# Choosing a cell size to test why two defect lattices differ

A periodic calculation of a single defect really describes a lattice of defects, whose overlapping wavefunction tails make a deep level appear too deep. Cells with equal numbers of atoms can place the defect copies on a simple cubic (sc) or a face-centred cubic (fcc) lattice, and the two errors differ. Explanation N attributes the difference to the nearest copies alone; explanation A says that the farther copies are essential.

The curves come from a model of a neutral defect with a vanishingly small core, 1 eV below the conduction band. The effective mass (0.3, isotropic) and density (80 atoms/nm³) are rough values for amorphous InGaZnO₄. All tails add in phase, as at the Γ point. $S$ is the sum of the tails arriving from the copies, evaluated with the isolated defect's decay length.

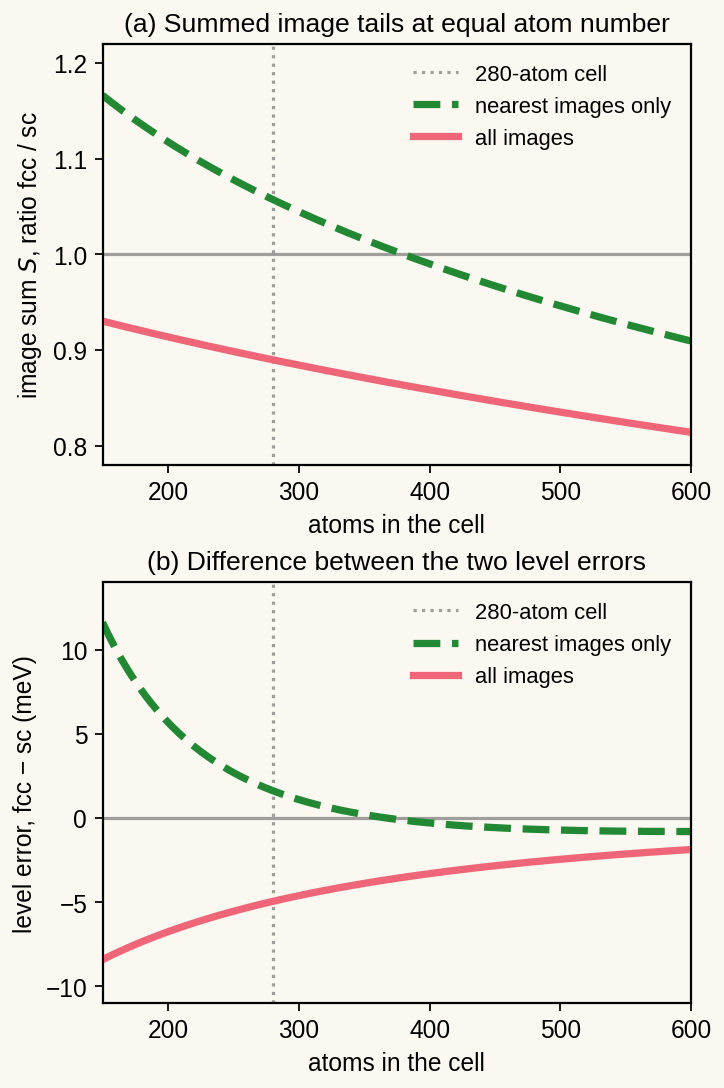

## Exercise

You can solve the Schrödinger equation numerically for one short-range well of adjustable width and strength in a uniform medium, either isolated or repeated on either lattice. The fcc − sc difference in level depth will be uncertain by ±2 meV. You may choose one volume, equivalent to 200, 400 or 600 atoms.

1. Which size best separates N from A? State which results would support each.
2. At which stage of the test, if any, do you need the level of the isolated defect?
3. Follow the solid curve in both panels from 200 to 600 atoms. Estimate the sc level error at each end, and use it to explain why one panel shows a growing contrast and the other a shrinking one.

## Solution

**1. The size.** In panel (b), compare the dashed curve (N) with the solid curve (A):

| atoms | N (meV) | A (meV) | separation (meV) |
|---|---:|---:|---:|
| 200 | +5.7 | −6.8 | 12.5 |
| 400 | −0.3 | −3.3 | 3.0 |
| 600 | −0.8 | −1.9 | 1.1 |

Choose 200 atoms. The predictions have opposite signs there, and their ±2 meV ranges are far apart. At 400 and 600 atoms the ranges overlap. Both sizes also lie to the right of the dashed curve's zero crossing, so a negative result would no longer count against N.

The positive sign under N comes from a competition. At equal volume, the nearest fcc copies are 12 % farther away, but there are twelve of them instead of six. In a small cell, the larger number wins. Adding the farther copies reverses the order.

A result near −7 meV would therefore support A, and one near +6 meV would support N. A result near zero would fit neither and would call for a check of the setup.

**2. The isolated level.** You need it to set up the well, but not to compare the lattices. The curves apply to a level 1 eV deep, so first adjust the well's strength until the isolated well binds at 1 eV. For a spherical well, this takes only a radial equation.

Then use the same well in both cells. Each error is the computed depth minus the same isolated depth, which cancels:

$$\Delta_{\rm fcc}-\Delta_{\rm sc}=D_{\rm fcc}-D_{\rm sc}.$$

Here $\Delta$ is the level error and $D$ the computed depth below the band edge.

**3. The two contrasts.** To leading order, the level error is proportional to $S$. If $r$ is the solid-curve ratio in panel (a), then

$$\Delta_{\rm fcc}-\Delta_{\rm sc}\approx(r-1)\,\Delta_{\rm sc}.$$

Reading both panels gives

$$\Delta_{\rm sc}(200)\approx\frac{-6.8}{0.91-1}\approx76\ {\rm meV},\qquad
\Delta_{\rm sc}(600)\approx\frac{-1.9}{0.81-1}=10\ {\rm meV}.$$

The fractional advantage of fcc roughly doubles, from 9 % to 19 %, while the error it acts on falls more than sevenfold. The difference in meV therefore shrinks. With a fixed uncertainty in meV, the best test uses the cell with the larger error, although a production calculation would want the smaller one.

**Carrying out the test.** A finite core enlarges the errors, so repeat both runs with narrower wells and extrapolate to zero width. A narrower well must also be deeper: retune its strength at each width to keep the isolated level at 1 eV. Keep the medium uniform: in a real amorphous network, levels vary from site to site, and that variation could hide a difference of a few meV.